# Passage of a vacancy round the six-membered ring of an arsenic E-centre

## Result

An arsenic atom and a vacancy form an E-centre in germanium. In a six-membered ring that contains the arsenic atom, the other five sites are, in order, 1, 2, 3, 2′ and 1′: first, second, third, second and first neighbours of the dopant. The vacancy moves from 1 to 1′ through the three sites between them.

Let $k_{ij}$ be the rate of the vacancy jump from site $i$ to site $j$. The premises are:

- the jumps are Markovian and connect adjacent sites of this path;
- primed and unprimed sites have equal rates;
- the arsenic atom stays in place, and the vacancy neither exchanges with it nor leaves the path;
- sites 2, 3 and 2′ are weakly populated.

The passage rate from 1 to 1′ is then

$$k=\frac{k_{12}k_{23}}{2(k_{21}+k_{23})}.$$

It enters $\dot p_1=-k(p_1-p_{1'})$, so the difference of the two populations decays at the rate $2k$.

Measure energies from the level of site 1. Let $E_2$ and $E_3$ be the levels of sites 2 and 3, and $S_{12}$ and $S_{23}$ the saddle energies between the sites. With one prefactor $\nu$ for all jumps, $k_{ij}=\nu e^{-(S_{ij}-E_i)/k_BT}$, where $S_{ij}=S_{ji}$ and $E_1=0$, and

$$k=\frac{\nu}{2}\,\frac{1}{e^{S_{12}/k_BT}+e^{S_{23}/k_BT}},\qquad w=\frac{k_{21}}{k_{21}+k_{23}}=\frac{e^{S_{23}/k_BT}}{e^{S_{12}/k_BT}+e^{S_{23}/k_BT}}.$$

The number $w$ is the share of the second saddle in the total resistance $1/k$. For $k_{21}\gg k_{23}$ it tends to 1, and $k\to(\nu/2)e^{-S_{23}/k_BT}$. The saddle between second and third neighbours then limits the passage, with its height counted from site 1 and not from site 2.

## Question

A model E-centre at 950 K has the assumed energies $E_2=$ 0.3 eV, $E_3=$ 0.4 eV, $S_{12}=$ 0.6 eV and $S_{23}=$ 0.9 eV. Its prefactor is assumed to be $\nu=k_B\Theta/h$, with the compiled Debye temperature of germanium, $\Theta=$ 373 K (Råsander 2015). Energies and prefactor do not depend on temperature.

How does $k$ respond when one of the following is changed and the rest is kept?

- **A.** The level of site 1 is lowered by $\delta=$ 0.05 eV.
- **B.** The saddle $S_{23}$ is raised by $\delta$.
- **C.** The saddle $S_{12}$ is raised by $\delta$.
- **D.** The level $E_2$ is raised by $\delta$.
- **E.** The saddle $S_{12}$ is raised by $\Delta=$ 0.4 eV.
- **F.** The temperature is raised to 1000 K.

Mirror images change together, so the path stays symmetric. In A, the other levels and the saddles keep their absolute energies.

## Prediction by reasoning

**A** lengthens the climb to both saddles by $\delta$. The rate falls by the full Boltzmann factor $e^{-\delta/k_BT}$.

**B** and **C** each raise one of two resistances in series. Both lower $k$, but by less than A. Since $S_{23}>S_{12}$, the second saddle has the larger share, so B acts more strongly than C.

**D** makes the jump from 2 to 3 faster, which suggests a faster passage. The return jump from 2 to 1 gains the same factor, however, so the odds at site 2 stay as they were. The rate $k_{12}$ is also unchanged. The effect on $k$ is zero.

**E** lifts the first saddle above the second. The bottleneck moves, and the fall must exceed what the small initial sensitivity to $S_{12}$ suggests.

**F** reduces both exponentials in the denominator, so $k$ rises. The size follows from the local activation energy

$$Q=(1-w)S_{12}+wS_{23}.$$

## Calculation

In the initial state $k=$ 6.37 × 10⁷ s⁻¹ and $w=$ 0.975. With $b=e^{\delta/k_BT}=$ 1.84 and $B=e^{\Delta/k_BT}=$ 132, the ratios of the new rate $k'$ to the old one are:

| Change | Formula for $k'/k$ | Value |
|---|---|---|
| A: site 1 lower | $1/b$ | 0.543 |
| B: $S_{23}$ higher | $1/(1-w+wb)$ | 0.549 |
| C: $S_{12}$ higher | $1/[w+(1-w)b]$ | 0.979 |
| D: $E_2$ higher | $1$ | 1 |
| E: $S_{12}$ much higher | $1/[w+(1-w)B]$ | 0.233 |
| F: hotter | ratio of the two rates | 1.72 |

The order A, B, C, D from strongest to weakest effect holds for any $b>1$ and $\tfrac12<w<1$, because then

$$b>1-w+wb>w+(1-w)b>1.$$

In E, extending the initial slope of $\ln k$ gives the ratio $e^{-(1-w)\Delta/k_BT}=$ 0.885, well above the calculated 0.233. The share of the second saddle has dropped from 0.975 to 0.228, so the first saddle now carries the larger resistance.

$\Delta$ is varied here for one saddle at a time, at 950 K and from the initial values $S_{12}=$ 0.6 eV and $S_{23}=$ 0.9 eV, and the ratio $k'/k$ is plotted on a logarithmic scale. Raising $S_{23}$ lowers the rate steeply from the start, whereas raising $S_{12}$ has little effect at first. The curve for $S_{12}$ bends away from its initial slope as $\Delta$ approaches 0.300 eV, where the two saddles are equally high, and then falls steeply too.

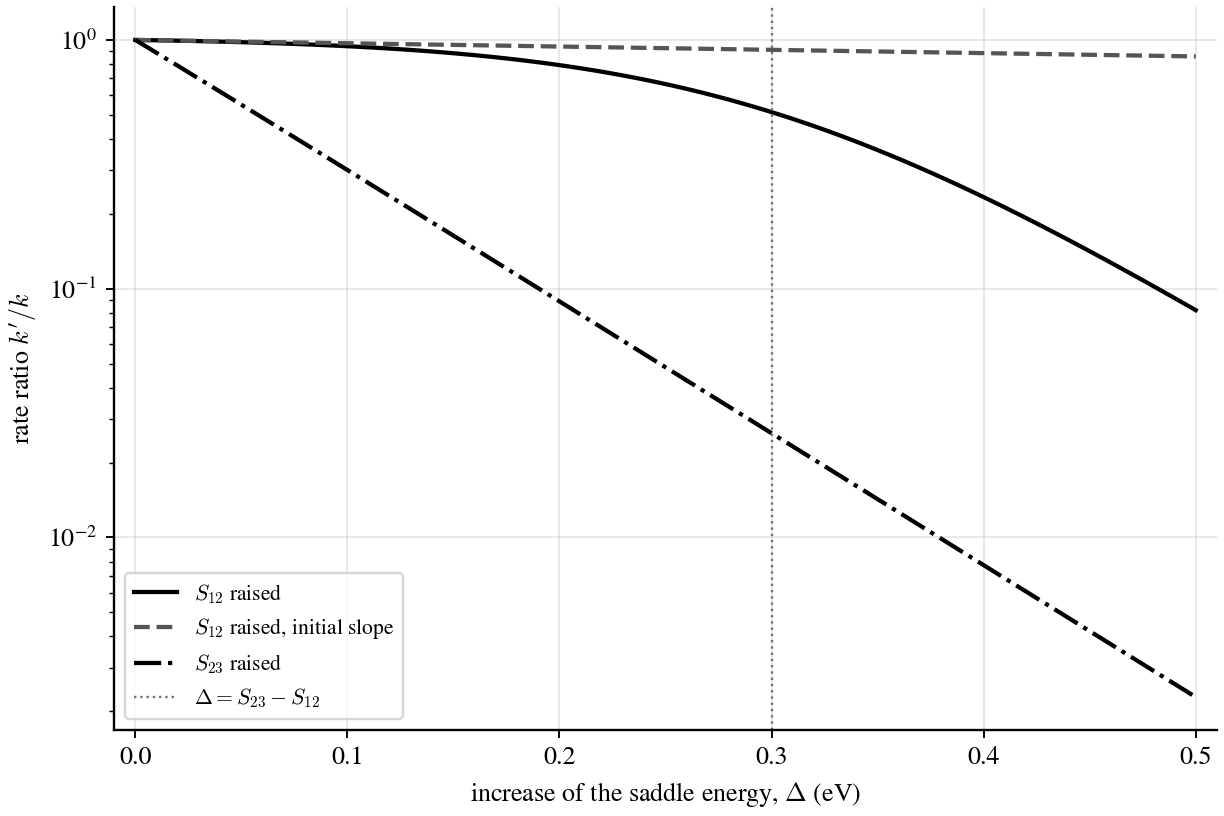

In F, the activation energy is $Q=$ 0.893 eV. It predicts the ratio 1.7248, against 1.7241 from the full formula. The estimate is an upper bound, as shown below.

These numbers belong to the model with its assumed energies and prefactor.

## Proof

**Passage rate.** Let $q$ be the probability that a vacancy on site 2 reaches 1′ before it returns to 1. Its next jump leads to 3 with probability $k_{23}/(k_{21}+k_{23})$; otherwise it returns to 1 and the attempt ends. From site 3, symmetry gives equal probabilities of reaching 1 or 1′ first. Hence

$$q=\frac12\,\frac{k_{23}}{k_{21}+k_{23}}.$$

Attempts start at the rate $k_{12}$ while the vacancy is on site 1. The rate of successful attempts is $k=k_{12}q$, which is the stated result. The rate $k_{32}$ cancels because both exits from site 3 share it.

**Role of weak population.** Put $u_1=p_1-p_{1'}$ and $u_2=p_2-p_{2'}$. The contribution of site 3 cancels in the differences, and the master equation gives

$$\dot u_1=-k_{12}u_1+k_{21}u_2,\qquad \dot u_2=k_{12}u_1-(k_{21}+k_{23})u_2.$$

For $u_i\propto e^{-\lambda t}$ this requires

$$\lambda^2-(k_{12}+k_{21}+k_{23})\lambda+k_{12}k_{23}=0.$$

When $k_{12}/(k_{21}+k_{23})\to0$, the smaller root tends to $k_{12}k_{23}/(k_{21}+k_{23})=2k$. This ratio is less than $k_{12}/k_{21}=e^{-E_2/k_BT}$, so weak population of site 2 ensures the limit. In the initial state the smaller root is 0.976 times $2k$.

**Saddle form.** Detailed balance is contained in the rates chosen. Division of the numerator and denominator of $k$ by $k_{12}k_{23}$ gives

$$\frac1k=\frac{2}{k_{12}}+\frac{2k_{21}}{k_{12}k_{23}}=\frac2\nu\left(e^{S_{12}/k_BT}+e^{S_{23}/k_BT}\right).$$

The levels $E_2$ and $E_3$ have dropped out, which proves D. Raising $S_{23}$ multiplies the second term by $b$, and raising $S_{12}$ multiplies the first by $b$ or $B$. Lowering site 1 multiplies both by $b$. Since the terms have the shares $1-w$ and $w$, the formulas in the table follow.

**Temperature.** With $\beta=1/k_BT$, differentiation of the saddle form yields

$$\frac{d\ln k}{d\beta}=-Q,\qquad \frac{d^2\ln k}{d\beta^2}=-w(1-w)(S_{23}-S_{12})^2.$$

The second derivative is negative for unequal saddles. The curve of $\ln k$ against $\beta$ therefore lies below its tangent, and the estimate with constant $Q$ exceeds the ratio from the full formula.